Dear colleague,

The spacing between successive vibrational lines of a diatomic molecule measures one combination of the cubic and quartic force constants. Below I derive that combination twice, by methods that share little algebra, and then put numbers to it for a model molecule.

## Conventions and result

Let $x$ be the displacement from the potential minimum of a non-rotating oscillator with reduced mass $m$ and harmonic angular frequency $\omega$. Its Hamiltonian is

$$H=\frac12\left(\frac{p^2}{m}+m\omega^2x^2\right)+c_3x^3+c_4x^4,\qquad l=\sqrt{\frac{\hbar}{m\omega}} .$$

I take $c_4>0$ and $c_3^2<2c_4m\omega^2$. The bracket in $V=x^2\left(\frac{m\omega^2}{2}+c_3x+c_4x^2\right)$ then has no real zero, so $V$ is positive everywhere except at $x=0$, and it confines the particle on both sides.

With $q=x/l$ and energies in units of $\hbar\omega$, define

$$\gamma=\frac{c_3l^3}{\hbar\omega},\qquad \kappa=\frac{c_4l^4}{\hbar\omega},\qquad s=n+\tfrac12,\quad n=0,1,2,\dots$$

A bookkeeping parameter $\varepsilon$ sorts the terms:

$$\frac{H}{\hbar\omega}=-\frac12\frac{d^2}{dq^2}+\frac{q^2}{2}+\varepsilon\gamma q^3+\varepsilon^2\kappa q^4 .$$

The cubic coefficient counts as first order and the quartic one as second order. "Leading shift" means the energy change through $\varepsilon^2$, evaluated at $\varepsilon=1$. The result to be derived is

$$\langle n|x^4|n\rangle=\tfrac34\,l^4(2n^2+2n+1),$$

$$\Delta E_n=\tfrac34\,c_4l^4(2n^2+2n+1)-\frac{c_3^2l^6}{8\hbar\omega}(30n^2+30n+11),$$

where $|n\rangle$ is a normalised state of the harmonic oscillator.

## First derivation: ladder operators and a finite sum

**Matrix elements.** Write $q=A/\sqrt2$ with $A=a+a^\dagger$, where $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Applying $A$ twice gives

$$A^2|n\rangle=\sqrt{(n+1)(n+2)}\,|n+2\rangle+(2n+1)|n\rangle+\sqrt{n(n-1)}\,|n-2\rangle .$$

Apply $A$ once more. The state $|n+1\rangle$ is reached from $|n+2\rangle$ by lowering and from $|n\rangle$ by raising, so its coefficient is

$$(n+2)\sqrt{n+1}+(2n+1)\sqrt{n+1}=3(n+1)^{3/2}.$$

The state $|n-1\rangle$ is reached from $|n\rangle$ by lowering and from $|n-2\rangle$ by raising, with coefficient

$$(2n+1)\sqrt n+(n-1)\sqrt n=3n^{3/2}.$$

The two outer states are each reached along one path. Since $x^3=l^3A^3/(2\sqrt2)$, the non-zero cubic elements are

| Final state $k$ | $\langle k\vert x^3\vert n\rangle$ in units of $l^3/(2\sqrt2)$ |
|---|---|
| $n+3$ | $\sqrt{(n+1)(n+2)(n+3)}$ |
| $n+1$ | $3(n+1)^{3/2}$ |
| $n-1$ | $3n^{3/2}$ |
| $n-3$ | $\sqrt{n(n-1)(n-2)}$ |

Because $A$ is Hermitian, the diagonal quartic element is the squared norm of $A^2|n\rangle$:

$$\langle n|A^4|n\rangle=(n+1)(n+2)+(2n+1)^2+n(n-1)=3(2n^2+2n+1).$$

With $x^4=l^4A^4/4$ this is the stated $\langle n|x^4|n\rangle$. The overlaps of $A^2|n\rangle$ with $A^2|n+2\rangle$ and $A^2|n+4\rangle$ give the off-diagonal quartic elements:

$$\langle n+2|x^4|n\rangle=\frac{l^4}{4}(4n+6)\sqrt{(n+1)(n+2)},$$

$$\langle n+4|x^4|n\rangle=\frac{l^4}{4}\sqrt{(n+1)(n+2)(n+3)(n+4)} .$$

Hermiticity supplies the elements with initial and final states exchanged.

**The shift.** Rayleigh–Schrödinger perturbation theory for a non-degenerate level gives, through $\varepsilon^2$,

$$\frac{\Delta E_n}{\hbar\omega}=\varepsilon\gamma\langle n|q^3|n\rangle+\varepsilon^2\left[\kappa\langle n|q^4|n\rangle+\gamma^2\sum_{k\neq n}\frac{|\langle k|q^3|n\rangle|^2}{n-k}\right].$$

The first term vanishes because $q^3$ changes $n$ by an odd number. The off-diagonal quartic elements carry $\varepsilon^2$ each, so their squares enter at $\varepsilon^4$.

The sum has at most four terms. Upper states have $n-k=-3,-1$ and lower states have $n-k=1,3$, so

$$\sum_{k\neq n}\frac{|\langle k|q^3|n\rangle|^2}{n-k}=\frac18\left[-\frac{(n+1)(n+2)(n+3)}{3}-9(n+1)^3+9n^3+\frac{n(n-1)(n-2)}{3}\right].$$

The outer pair combines to $-(3n^2+3n+2)$ and the inner pair to $-(27n^2+27n+9)$. The sum is therefore $-(30n^2+30n+11)/8$. For $n<3$ the missing lower states cause no error, since their elements in the table are zero.

Restoring $\gamma^2\hbar\omega=c_3^2l^6/(\hbar\omega)$ and $\kappa\hbar\omega=c_4l^4$ gives the stated shift.

## Second derivation: moments of the probability density

This route uses one bound state at a time. It needs no matrix element between different states.

**An equation for the density.** Let $\psi(q)$ be a real normalised eigenfunction of the full problem, with energy $E$ in units of $\hbar\omega$ and dimensionless potential $V(q)$. A prime denotes $d/dq$. The Schrödinger equation reads $\psi''=2(V-E)\psi$. For $u=\psi^2$,

$$u'=2\psi\psi',\qquad u''=2\psi'^2+4(V-E)u .$$

One more derivative, with $4\psi'\psi''=4(V-E)u'$, gives

$$u'''=8(V-E)u'+4uV' .$$

Multiply by $q^k$ with integer $k\ge0$ and integrate over the line. In this confining polynomial potential $u$ and its derivatives decay faster than any power, so the boundary terms vanish. Integration by parts yields

$$2k\langle q^{k-1}(V-E)\rangle+\langle q^kV'\rangle=\tfrac14k(k-1)(k-2)\langle q^{k-3}\rangle .$$

Terms whose prefactor is zero are absent.

**The recursion.** Insert $V=q^2/2+\varepsilon\gamma q^3+\varepsilon^2\kappa q^4$ and write $M_k=\langle q^k\rangle$, with $M_0=1$. Then

$$(k+1)M_{k+1}=2kE\,M_{k-1}+\tfrac14k(k-1)(k-2)M_{k-3}-(2k+3)\varepsilon\gamma M_{k+2}-(2k+4)\varepsilon^2\kappa M_{k+3}.$$

Expand $M_k=M_k^{(0)}+\varepsilon M_k^{(1)}+O(\varepsilon^2)$. The harmonic energy $E=s$ at $\varepsilon=0$ identifies the level.

At zeroth order:

- $k=0$ gives $M_1^{(0)}=0$.
- $k=1$ gives $M_2^{(0)}=s$.
- $k=2$ gives $3M_3^{(0)}=4sM_1^{(0)}=0$.
- $k=3$ gives $4M_4^{(0)}=6sM_2^{(0)}+\tfrac32$, so $M_4^{(0)}=\tfrac32s^2+\tfrac38$.

Since $s^2=n^2+n+\tfrac14$, the last line equals $\tfrac34(2n^2+2n+1)$, which is the quartic element again.

At first order in $\varepsilon$:

- $k=0$ gives $M_1^{(1)}=-3\gamma M_2^{(0)}=-3\gamma s$.
- $k=2$ gives $3M_3^{(1)}=4sM_1^{(1)}-7\gamma M_4^{(0)}$, so
$$M_3^{(1)}=-\gamma\left(\tfrac{15}{2}s^2+\tfrac78\right).$$

A first-order change of $E$ would multiply $M_1^{(0)}=0$ in the last relation, so it drops out.

The moment $M_1^{(1)}$ has a direct meaning. For $c_3<0$ the potential is softer towards positive $x$, and the mean displacement $-3\gamma sl$ is positive and grows with $n$.

**From moments to energy.** The Hellmann–Feynman theorem states that $dE/d\varepsilon$ is the expectation value of the derivative of the Hamiltonian:

$$\frac{dE}{d\varepsilon}=\gamma M_3+2\varepsilon\kappa M_4 .$$

Integration from zero to $\varepsilon$ gives

$$E-s=\varepsilon^2\left[\tfrac12\gamma M_3^{(1)}+\kappa M_4^{(0)}\right]+O(\varepsilon^3).$$

The factor $\tfrac12$ comes from integrating a moment that grows linearly with $\varepsilon$. At $\varepsilon=1$ the leading shift is

$$\frac{\Delta E_n}{\hbar\omega}=\kappa\left(\tfrac32s^2+\tfrac38\right)-\gamma^2\left(\tfrac{15}{4}s^2+\tfrac7{16}\right).$$

Substituting $s^2=n^2+n+\tfrac14$ turns the second bracket into $(30n^2+30n+11)/8$. The two derivations agree term by term.

## What each route assumes

**Both routes** assume the Hamiltonian above and an expansion of the level about $\varepsilon=0$ through $\varepsilon^2$. Their agreement checks the algebra, not these shared premises.

**The ladder route** further assumes:

- the harmonic states form a complete orthonormal set with the stated ladder relations;
- the unperturbed level is non-degenerate, so that the second-order formula applies.

**The moment route** further assumes:

- the bound state decays fast enough for the boundary terms to vanish;
- the normalised state is differentiable in $\varepsilon$, as the Hellmann–Feynman theorem requires;
- the moments used have expansions to the orders written;
- the harmonic energies $s=n+\tfrac12$ are known beforehand.

## What your line spacings determine

Collect the terms in $s^2$ and define

$$x_e=\tfrac{15}{4}\gamma^2-\tfrac32\kappa .$$

The levels through this order are

$$\frac{E_n}{\hbar\omega}=s-x_es^2+\left(\tfrac38\kappa-\tfrac7{16}\gamma^2\right).$$

The last bracket does not depend on $n$ and cancels from every transition energy. Because $(s+1)^2-s^2=2(n+1)$,

$$E_{n+1}-E_n=\hbar\omega\left[1-2(n+1)x_e\right].$$

Successive lines are thus separated by $2\hbar\omega x_e$. In wavenumbers, with $\omega_e=\omega/(2\pi c)$ and $c$ the speed of light, the separation is $2\omega_ex_e$.

One measured $\omega_ex_e$ does not fix $c_3$ and $c_4$ separately. Raising $\kappa$ by $\delta$ and $\gamma^2$ by $\tfrac25\delta$ leaves $x_e$ unchanged, because $\tfrac{15}{4}\gamma^2$ and $\tfrac32\kappa$ both grow by $\tfrac32\delta$. A further relation is needed, and a Morse potential supplies one.

## A model diatomic molecule

Take the Morse form $V=D(1-e^{-\alpha x})^2$ with well depth $D$ and inverse range $\alpha$. Matching the curvature requires $D\alpha^2=m\omega^2/2$. With $b=\alpha l$,

$$\frac{V}{\hbar\omega}=\frac{(1-e^{-bq})^2}{2b^2}=\frac{q^2}{2}-\frac b2q^3+\frac{7b^2}{24}q^4+O(b^3).$$

Hence $\gamma=-b/2$ and $\kappa=7b^2/24$. The condition $c_3^2<2c_4m\omega^2$ reads $\gamma^2<2\kappa$, and it holds since $\tfrac14<\tfrac7{12}$. The shift formula gives

$$\frac{\Delta E_n}{\hbar\omega}=b^2s^2\left(\tfrac7{16}-\tfrac{15}{16}\right)+b^2\left(\tfrac7{64}-\tfrac7{64}\right)=-\tfrac12b^2s^2 .$$

The constant offset cancels and $x_e=b^2/2$. The known Morse bound-state energies, $\hbar\omega s-\tfrac14(\hbar\omega s)^2/D$, contain the same term, because $b^2=\tfrac12\hbar\omega/D$.

For numbers, assume a reduced mass of 7 amu, a harmonic wavenumber $\omega_e$ of 2400 cm$^{-1}$ and an anharmonicity $\omega_ex_e$ of 14 cm$^{-1}$. These assumed parameters define the model, and the values below belong to it:

- oscillator length $l$: 0.0448 Å
- inverse range $\alpha$: 2.41 Å$^{-1}$
- cubic constant $c_3$: −179 eV Å$^{-3}$
- quartic constant $c_4$: 251 eV Å$^{-4}$

The two contributions to each level, in cm$^{-1}$, are

| $n$ | Quartic term | Cubic term | Total shift |
|---|---|---|---|
| 0 | 6.125 | -9.625 | -3.500 |
| 1 | 30.625 | -62.125 | -31.500 |
| 2 | 79.625 | -167.125 | -87.500 |

The cubic term enters at second order in $c_3$, yet it exceeds the quartic term in every row. Dropping it would give the total shift the wrong sign.

Adding the differences of the last column to $\omega_e$ places the $0\to1$ line at 2372.0 cm$^{-1}$ and the $1\to2$ line at 2344.0 cm$^{-1}$. Their separation is 28 cm$^{-1}$, or $2\omega_ex_e$.

The ambiguity in the force constants can be made explicit. Double $c_4$ to 503 eV Å$^{-4}$ and change $c_3$ to −216 eV Å$^{-3}$. Through the order derived here, this second potential has the same line positions as the first.

Raising $\kappa$ by $\delta$ and $\gamma^2$ by $\tfrac25\delta$ moves the force constants along the curve of equal line positions, plotted here for negative $c_3$ with the reduced mass fixed at 7 amu, $\omega_e$ at 2400 cm$^{-1}$ and $\omega_ex_e$ at 14 cm$^{-1}$. Both potentials lie on it. The Morse relation $\gamma^2=\tfrac67\kappa$ crosses it only at the first, and so selects one pair of constants.

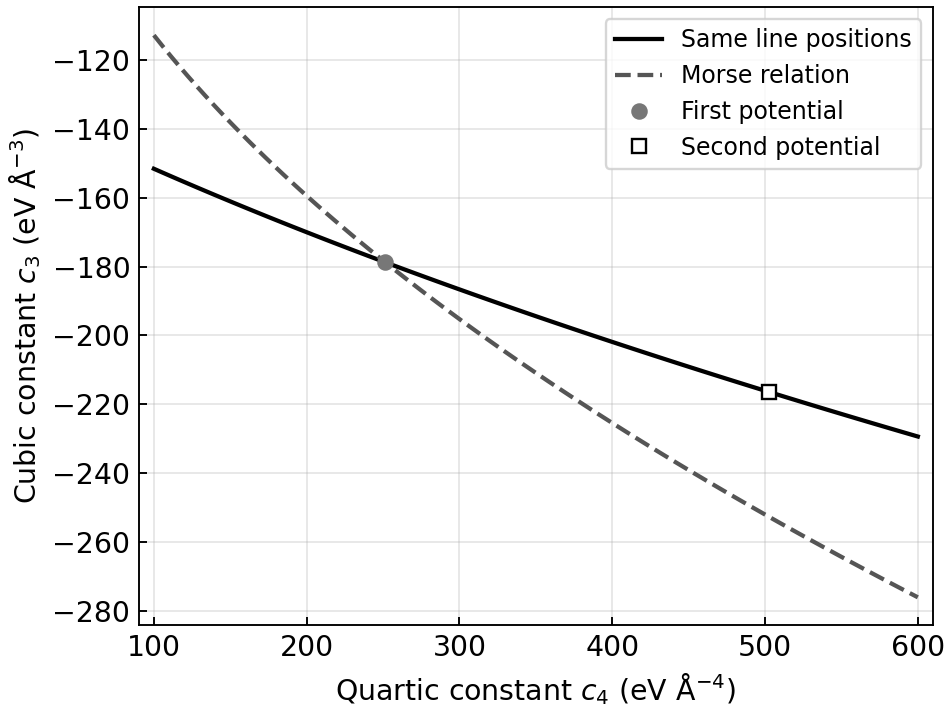

